Limits and scaling of the dew-point condition for a SiGe alloy

Premises. An ideal gas at temperature T has fixed p_HCl and p_H2. Every Si or Ge species carries one Si or Ge atom, and the species of each element are in mutual equilibrium. The solid Si₁₋ₓGeₓ is an ideal solution without strain or surface energy.

Dimensional analysis

For Si + n HCl + ((m − n)/2) H₂ ⇌ SiHₘClₙ, mass action makes each species pressure proportional to the Si activity. The total Si pressure S therefore equals this activity times S0, its value over pure Si. The same holds for Ge, with G and G0. The gas thus enters through two pure numbers, the activities

s = S/S0, g = G/G0.

Let A(x) be the free energy released per atom deposited at composition x, with the HCl and H₂ reservoirs included. Then

A(x)/kT = (1 − x) ln[s/(1 − x)] + x ln(g/x).

With x* = g/(s + g) this becomes

A(x)/kT = ln(s + g) − D(x),
D(x) = x ln(x/x*) + (1 − x) ln[(1 − x)/(1 − x*)].

Since ln z ≤ z − 1, D ≥ 0, with equality at x = x*. The maximum is A* = kT ln(s + g), so deposition releases free energy at some composition if and only if s + g > 1. On the dew line s + g = 1 the solid has x = g; above it, the driving force peaks at x*.

Regimes and crossovers

Supersaturation σ = s + g − 1:
σ ≪ 1: A*/kT = σ − σ²/2 + …
σ ≫ 1: A*/kT = ln σ + 1/σ − …
The crossover scale is σ = 1.

Pressure ratio ρ = g/s:
ρ ≪ 1: x* = ρ − ρ² + …, A*/kT = ln s + ρ − …
ρ ≫ 1: x* = 1 − 1/ρ + …, A*/kT = ln g + 1/ρ − …
The crossover is ρ = 1, where x* = 1/2.

Composition window. Compositions with A(x) > 0 satisfy D(x) < Λ, where Λ = ln(s + g). Put v = x*(1 − x*) and δ = x − x*. Then

D = δ²/(2v) − (1 − 2x*)δ³/(6v²) + …,

and solving D = Λ order by order gives the edges

x = x* ± √(2vΛ) + (1 − 2x*)Λ/3 + …

This requires √(2vΛ) to be small against x* and 1 − x*. Because A(0) = kT ln s and A(1) = kT ln g, the window excludes both pure elements when s < 1 and g < 1. The lines s = 1 and g = 1 mark where each pure element starts to deposit.

Numbers for Si-rich growth

At 850 °C, s = 0.95 and g = 0.1. Both pure elements would etch, yet s + g = 1.05 and the alloy can grow. The driving force peaks at x* = 0.0952, with A* = 4.72 meV per atom.

The driving force A(x) is plotted against the Ge fraction x of the solid for three Si activities s, with g = 0.1 and the temperature of 850 °C held fixed. Above the dew line it is positive in a window of compositions around x*, which excludes pure Si. On the dew line the curve only touches zero, at x = g, and below it A(x) is negative throughout.

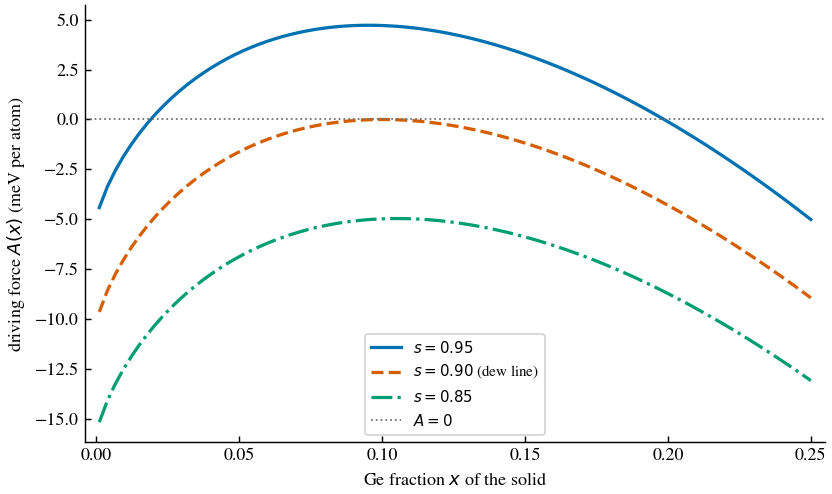

The first solid depends on how the dew line is reached from below:

Route | s | g | x
raise G at fixed S | 0.95 | 0.050 | 0.050
raise S at fixed G | 0.90 | 0.1 | 0.1
raise both at fixed S/G | 0.905 | 0.0952 | 0.0952

Here √(2vΛ)/x* = 0.963, which is not small, so the edges are taken from A(x) = 0 itself: x = 0.0190 and x = 0.199. The expansion gives 0.0167 and 0.200.